\section*{The Heitler--London splitting of H$_2$ and its sign at large separation}

\subsection*{Problem}

Two protons $a$ and $b$ are held fixed a distance $R$ apart and bind two electrons. The electrons are nonrelativistic, and the Hamiltonian has no spin-dependent term. The unit of length is the Bohr radius, $a_0=0.52918$~\AA, and the unit of energy is the hartree, $E_h=e^2/(4\pi\varepsilon_0a_0)=27.2114$~eV. We write $\rho=R/a_0$ and measure all electron coordinates in units of $a_0$, so that $r_{a1}$ is the dimensionless distance of electron 1 from proton $a$ and $r_{12}$ that between the electrons. With the repulsion of the protons included,
\begin{equation}
H=E_h\left[-\frac{\nabla_1^2}{2}-\frac{\nabla_2^2}{2}-\frac1{r_{a1}}-\frac1{r_{b1}}-\frac1{r_{a2}}-\frac1{r_{b2}}+\frac1{r_{12}}+\frac1\rho\right].
\label{eq:H}
\end{equation}
The Heitler--London approximation builds the spatial state from the products $a(1)b(2)$ and $b(1)a(2)$ of the undistorted, normalised hydrogen orbitals
\begin{equation}
a=\frac{e^{-r_a}}{\sqrt\pi},\qquad b=\frac{e^{-r_b}}{\sqrt\pi},
\end{equation}
each of energy $E_{1s}=-E_h/2$. Let $E_{\mathrm S}$ and $E_{\mathrm T}$ be the expectation values of $H$ in the resulting singlet and triplet states. The splitting is defined as $\Delta=E_{\mathrm S}-E_{\mathrm T}$, so a negative $\Delta$ means that the singlet lies lower.

\begin{enumerate}
\item[(a)] Express $E_{\mathrm S}$, $E_{\mathrm T}$ and $\Delta$ through one- and two-electron integrals.
\item[(b)] Evaluate the integrals in closed form.
\item[(c)] Find both energies and the splitting in meV at $R=6\,a_0$, $8\,a_0$ and $10\,a_0$.
\item[(d)] Find the form of $\Delta$ at large $R$ and compare its leading term with the results of (c). Evaluate $\Delta$ at $R=60\,a_0$ and locate its change of sign.
\item[(e)] Decide whether the lowest singlet and triplet levels of $H$ can have the order found at large $R$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Singlet and triplet energies}

The state of two electrons changes sign when their positions and spins are exchanged together. The spin singlet is antisymmetric and needs a symmetric spatial function; the spin triplet is symmetric and needs an antisymmetric one. With the overlap $S=\int ab\,d^3r$, the normalised spatial functions are
\begin{equation}
\Psi_\pm=\frac{a(1)b(2)\pm b(1)a(2)}{\sqrt{2(1\pm S^2)}},
\label{eq:psi}
\end{equation}
where the upper sign belongs to the singlet.

Each orbital solves the Schr\"odinger equation of its own atom, so
\begin{equation}
H\,a(1)b(2)=\left[2E_{1s}+E_h\left(\frac1\rho-\frac1{r_{b1}}-\frac1{r_{a2}}+\frac1{r_{12}}\right)\right]a(1)b(2).
\end{equation}
Projecting on $a(1)b(2)$ gives $2E_{1s}+Q$, and projecting on $b(1)a(2)$ gives $2E_{1s}S^2+A$. The direct energy $Q$ and the exchange energy $A$ are
\begin{equation}
Q=E_h\left(\frac1\rho-2j+J\right),\qquad A=E_h\left(\frac{S^2}{\rho}-2Sk+K\right).
\label{eq:QA}
\end{equation}
The factors 2 arise because reflection in the midplane interchanges the protons and makes the two attraction terms equal. The dimensionless integrals are
\begin{align}
j&=\int\frac{a^2}{r_b}\,d^3r, & J&=\iint\frac{a^2(1)\,b^2(2)}{r_{12}}\,d^3r_1\,d^3r_2,\\
k&=\int\frac{ab}{r_a}\,d^3r, & K&=\iint\frac{a(1)b(1)\,a(2)b(2)}{r_{12}}\,d^3r_1\,d^3r_2.
\end{align}
Since $H$ commutes with the exchange of the electrons, the product $b(1)a(2)$ yields the same two matrix elements. The expectation values in the states \eqref{eq:psi} are therefore
\begin{equation}
E_{\mathrm S,\mathrm T}=2E_{1s}+\frac{Q\pm A}{1\pm S^2},
\label{eq:E}
\end{equation}
and their difference is
\begin{equation}
\Delta=\frac{2\,(A-QS^2)}{1-S^4}.
\label{eq:D}
\end{equation}
For $\rho>0$ the Cauchy--Schwarz inequality gives $S<1$, so $\Delta$ has the sign of $A-QS^2$.

\subsubsection*{(b) The integrals}

We use the prolate spheroidal coordinates $\xi=(r_a+r_b)/\rho\ge1$ and $\eta=(r_a-r_b)/\rho\in[-1,1]$, with the azimuth $\varphi$ about the molecular axis. Then
\begin{equation}
d^3r=\frac{\rho^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi,\qquad ab=\frac{e^{-\rho\xi}}{\pi},\qquad r_a=\frac\rho2(\xi+\eta).
\end{equation}

\paragraph{Overlap and attraction.}
Direct integration gives
\begin{align}
S&=\frac{\rho^3}{4}\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi^2-\eta^2)\,e^{-\rho\xi}=e^{-\rho}\left(1+\rho+\frac{\rho^2}{3}\right),\label{eq:S}\\
k&=\frac{\rho^2}{2}\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi-\eta)\,e^{-\rho\xi}=e^{-\rho}(1+\rho).\label{eq:k}
\end{align}
By the shell theorem, the spherical cloud $a^2$ has at distance $r$ from its centre the potential
\begin{equation}
v(r)=\frac1r\int_0^r4t^2e^{-2t}\,dt+\int_r^\infty4t\,e^{-2t}\,dt=\frac1r-e^{-2r}\left(1+\frac1r\right),
\end{equation}
and $j=v(\rho)$.

\paragraph{Direct repulsion.}
In $J=\int b^2\,v(r_a)\,d^3r$ the term $1/r_a$ of $v$ gives $j$. The rest contains $b^2e^{-2r_a}=e^{-2\rho\xi}/\pi$ and reduces to the integrals \eqref{eq:S} and \eqref{eq:k} at twice the separation:
\begin{equation}
J=j-\frac{S(2\rho)}{8}-\frac{k(2\rho)}{4}=\frac1\rho-e^{-2\rho}\left(\frac1\rho+\frac{11}{8}+\frac{3\rho}{4}+\frac{\rho^2}{6}\right).
\end{equation}
The terms without an exponential cancel in the direct energy, which becomes
\begin{equation}
Q=E_h\,e^{-2\rho}\left(\frac1\rho+\frac58-\frac{3\rho}{4}-\frac{\rho^2}{6}\right).
\label{eq:Q}
\end{equation}

\paragraph{Exchange repulsion.}
The density $ab$ does not depend on $\varphi$, so in $K$ we may replace $1/r_{12}$ by its azimuthal average. Neumann's expansion gives this average as
\begin{equation}
\left\langle\frac1{r_{12}}\right\rangle_{\!\varphi}=\frac2\rho\sum_{l=0}^\infty(2l+1)\,P_l(\xi_<)\,\mathcal Q_l(\xi_>)\,P_l(\eta_1)\,P_l(\eta_2).
\end{equation}
Here $\xi_<$ and $\xi_>$ are the smaller and the larger of $\xi_1$ and $\xi_2$, the $P_l$ are Legendre polynomials, and the $\mathcal Q_l$ are Legendre functions of the second kind. We need
\begin{equation}
P_2=\frac{3\xi^2-1}{2},\qquad\mathcal Q_0=\frac12\ln\frac{\xi+1}{\xi-1},\qquad\mathcal Q_2=P_2\mathcal Q_0-\frac{3\xi}{2}.
\end{equation}
Because $\xi^2-\eta^2=\frac23[P_2(\xi)-P_2(\eta)]$, each $\eta$ integral gives $\frac43P_2(\xi)$ for $l=0$, $-\frac4{15}$ for $l=2$, and zero for every other $l$. The regions $\xi_1<\xi_2$ and $\xi_1>\xi_2$ contribute equally, and both values of $l$ lead to the same inner integral $F$:
\begin{align}
K&=\frac{\rho^5}{4}\int_1^\infty e^{-\rho\xi}\left(\frac{16}{9}P_2\mathcal Q_0+\frac{16}{45}\mathcal Q_2\right)F\,d\xi,\\
F(\xi)&=\int_1^\xi P_2(t)\,e^{-\rho t}\,dt=\frac{3S}{\rho^3}-e^{-\rho\xi}\left(\frac{P_2(\xi)}{\rho}+\frac{3\xi}{\rho^2}+\frac{3}{\rho^3}\right).
\end{align}
The bracket in $K$ equals $\frac8{15}(4P_2\mathcal Q_0-\xi)$. We integrate the logarithmic term by parts, using $2e^{-\rho\xi}P_2F=(F^2)'$ and $\mathcal Q_0'=-1/(\xi^2-1)$. The boundary term $F^2\mathcal Q_0$ vanishes at both ends, which leaves
\begin{equation}
K=\frac{2\rho^5}{15}\int_1^\infty\left[\frac{2F^2}{\xi^2-1}-\xi\,e^{-\rho\xi}F\right]d\xi.
\end{equation}
Polynomial division and partial fractions split this integrand into $9W/\rho^6+X$, with
\begin{align}
W&=\frac{S^2\left(1-e^{-\rho(\xi-1)}\right)^2}{\xi-1}-\frac{\left(S-\bar S\,e^{-\rho(\xi+1)}\right)^2}{\xi+1},\\
X&=\left(\frac{3\xi^3-\xi}{2\rho}+\frac{15\xi^2+3}{2\rho^2}+\frac{21\xi}{\rho^3}+\frac{36}{\rho^4}\right)e^{-2\rho\xi}-\frac{3S}{\rho^3}\left(\xi+\frac6\rho\right)e^{-\rho\xi},
\end{align}
where $\bar S=e^{\rho}(1-\rho+\rho^2/3)$.

To integrate $W$ we need Euler's constant $\gamma=0.57722$ and the exponential integral, which for $z>0$ obeys
\begin{equation}
\mathrm{Ei}(-z)=-\int_z^\infty\frac{e^{-u}}{u}\,du,\qquad\int_0^z\frac{1-e^{-u}}{u}\,du=\gamma+\ln z-\mathrm{Ei}(-z).
\end{equation}
Cut the integral off at $\xi=\Lambda$ and drop terms that vanish as $\Lambda\to\infty$. With $(1-e^{-u})^2=2(1-e^{-u})-(1-e^{-2u})$, the first fraction of $W$ gives $S^2[\gamma+\ln(\rho\Lambda/2)]$. The second gives $S^2\ln(\Lambda/2)+2S\bar S\,\mathrm{Ei}(-2\rho)-\bar S^2\,\mathrm{Ei}(-4\rho)$, so $\Lambda$ cancels in the difference. The function $X$ consists of powers times exponentials, and its integral supplies the first line of the result:
\begin{equation}
\begin{split}
K={}&e^{-2\rho}\left(\frac58-\frac{23\rho}{20}-\frac{3\rho^2}{5}-\frac{\rho^3}{15}\right)\\
&+\frac{6}{5\rho}\left[S^2(\gamma+\ln\rho)-2S\bar S\,\mathrm{Ei}(-2\rho)+\bar S^2\,\mathrm{Ei}(-4\rho)\right].
\end{split}
\label{eq:K}
\end{equation}
As $\rho\to0$ the two orbitals coincide, and $K$ and $J$ tend to the same value, $5/8$.

\subsubsection*{(c) Numbers}

At $R=6\,a_0=3.175$~\AA, Eqs.~\eqref{eq:S}, \eqref{eq:k} and \eqref{eq:K} give $S=0.04710$, $k=0.01735$ and $K=8.140 \times 10^{-4}$. Multiplying the three terms of $A$ in Eq.~\eqref{eq:QA} by $E_h$, we find
\begin{equation}
A=10.06\ \mathrm{meV}-44.47\ \mathrm{meV}+22.15\ \mathrm{meV}=-12.26\ \mathrm{meV}.
\end{equation}
The attraction of the overlap density to the protons outweighs the proton--proton and electron--electron terms together. Equation~\eqref{eq:Q} gives $Q=-1.623$~meV, so that $QS^2=-0.0036$~meV. With $S^4=4.9 \times 10^{-6}$, Eq.~\eqref{eq:D} yields
\begin{equation}
\Delta=-9.011 \times 10^{-4}\,E_h=-24.52\ \mathrm{meV}.
\end{equation}
The same steps at the other two distances complete the table.

\begin{center}
\begin{tabular}{lccc}
\hline
$R/a_0$ & $6$ & $8$ & $10$\\
\hline
$R$ (\AA) & $3.175$ & $4.233$ & $5.292$\\
$S$ & $0.04710$ & $0.01018$ & $0.002013$\\
$Q$ (meV) & $-1.623$ & $-0.04874$ & $-0.001315$\\
$A$ (meV) & $-12.26$ & $-0.4246$ & $-0.01270$\\
$E_{\mathrm S}-2E_{1s}$ (meV) & $-13.86$ & $-0.4733$ & $-0.01402$\\
$E_{\mathrm T}-2E_{1s}$ (meV) & $10.66$ & $0.3759$ & $0.01139$\\
$\Delta$ (meV) & $-24.52$ & $-0.8493$ & $-0.02541$\\
\hline
\end{tabular}
\end{center}

At all three distances the Heitler--London singlet lies below the energy of two separate atoms and the triplet lies above it. From the first distance to the last, $|\Delta|$ falls by a factor of $965$.

\subsubsection*{(d) Large separation}

In Eq.~\eqref{eq:D}, both $QS^2$ and $S^4$ carry the factor $e^{-4\rho}$, whereas $A$ carries $e^{-2\rho}$. The expansion of $\Delta/2$ at order $e^{-2\rho}$ is therefore that of $A$. Put $L=\gamma+\ln\rho$. Since $\mathrm{Ei}(-z)=-(e^{-z}/z)[1+O(1/z)]$, the two exponential integrals add $\rho^2e^{-2\rho}/10$ to $K$ at leading order. The three parts of $A/E_h$ are then
\begin{align}
\frac{S^2}{\rho}&=e^{-2\rho}\left[\frac{\rho^3}{9}+\frac{2\rho^2}{3}+O(\rho)\right],\\
-2Sk&=e^{-2\rho}\left[-\frac{2\rho^3}{3}-\frac{8\rho^2}{3}+O(\rho)\right],\\
K&=e^{-2\rho}\left[\frac{2L-1}{15}\,\rho^3+\left(\frac{4L}{5}-\frac12\right)\rho^2+O(\rho\ln\rho)\right].
\end{align}
With $\frac19-\frac23-\frac1{15}=-\frac{28}{45}$, their sum gives
\begin{equation}
\frac{\Delta}{2}=E_h\,e^{-2\rho}\left[\left(-\frac{28}{45}+\frac{2L}{15}\right)\rho^3+\left(\frac{4L}{5}-\frac52\right)\rho^2+O(\rho\ln\rho)\right].
\label{eq:asym}
\end{equation}
The $\rho^3$ term by itself gives splittings of $-22.1$~meV, $-0.840$~meV and $-0.0267$~meV at the three distances of the table. These are $0.902$, $0.990$ and $1.05$ times the values from Eq.~\eqref{eq:D}.

The logarithm comes from the electron repulsion $K$, and the other two parts of $A$ contain none that could offset it. As $L$ grows without bound, $\Delta$ is positive for all sufficiently large $R$: the Heitler--London triplet falls below the singlet. The coefficient of $\rho^3$ vanishes at $L=14/3$, that is, at
\begin{equation}
R=a_0\,e^{14/3-\gamma}=59.7\,a_0.
\end{equation}
The $\rho^2$ term is positive there, and keeping it moves the zero inward to $50.7\,a_0$.

The unexpanded Eq.~\eqref{eq:D} gives $\Delta=+2.1 \times 10^{-47}$~eV at $R=60\,a_0$, opposite in sign to the value at $10\,a_0$. Solving $A=QS^2$ numerically between these distances locates the crossing at
\begin{equation}
R_0=49.8\,a_0=26.3\ \text{\AA}.
\end{equation}

The scaled splitting $\Delta\,e^{2\rho}/(2\rho^3E_h)$, which has the sign of $\Delta$, is plotted against $\rho$ for the unexpanded Eq.~\eqref{eq:D} and for the first one and two terms of Eq.~\eqref{eq:asym}. On the logarithmic axis the $\rho^3$ term alone is a straight line, which reaches zero only at $59.7\,a_0$. The two-term form approaches the full result at large separation and changes sign close to $R_0=49.8\,a_0$, beyond which the Heitler--London triplet lies below the singlet.

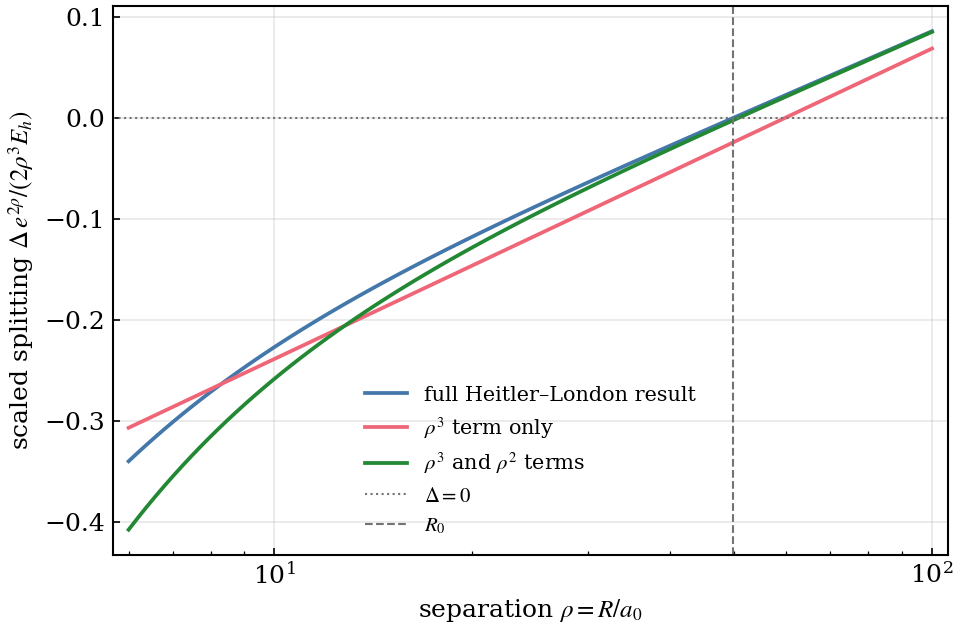

\subsubsection*{(e) The order of the levels of $H$}

Let $\mathcal E_{\mathrm S}$ and $\mathcal E_{\mathrm T}$ be the lowest energies of $H$ among all symmetric and all antisymmetric spatial functions. Since $H$ is real, real functions suffice to find them. Let $U$ be the sum of the Coulomb terms in the bracket of Eq.~\eqref{eq:H}. A real, normalised function $\psi$ of finite kinetic energy has the energy
\begin{equation}
\mathcal E[\psi]=E_h\iint\left[\frac12|\nabla_1\psi|^2+\frac12|\nabla_2\psi|^2+U\psi^2\right]d^3r_1\,d^3r_2.
\end{equation}
If $\psi$ is antisymmetric, then $|\psi|$ is symmetric. It has the same square as $\psi$, and its gradient has the same magnitude almost everywhere, so it has the same norm and the same energy. The variational principle gives $\mathcal E_{\mathrm S}\le\mathcal E[|\psi|]=\mathcal E[\psi]$. Taking the infimum over antisymmetric $\psi$, we obtain
\begin{equation}
\mathcal E_{\mathrm S}\le\mathcal E_{\mathrm T}\qquad\text{for every }R>0.
\label{eq:order}
\end{equation}

The positive sign of Eq.~\eqref{eq:asym} at large $R$ is thus an error of the trial functions \eqref{eq:psi}. The energies \eqref{eq:E} are upper bounds, $E_{\mathrm S}\ge\mathcal E_{\mathrm S}$ and $E_{\mathrm T}\ge\mathcal E_{\mathrm T}$, but two upper bounds need not stand in the same order as the quantities they bound. Wherever $\Delta>0$, the symmetric function $|\Psi_-|$, whose energy is $E_{\mathrm T}$, is a singlet trial function of lower energy than $\Psi_+$. The splittings at $6\,a_0$, $8\,a_0$ and $10\,a_0$ have the sign that Eq.~\eqref{eq:order} requires, and the splitting at $60\,a_0$, beyond the crossing at $R_0$, has the wrong one.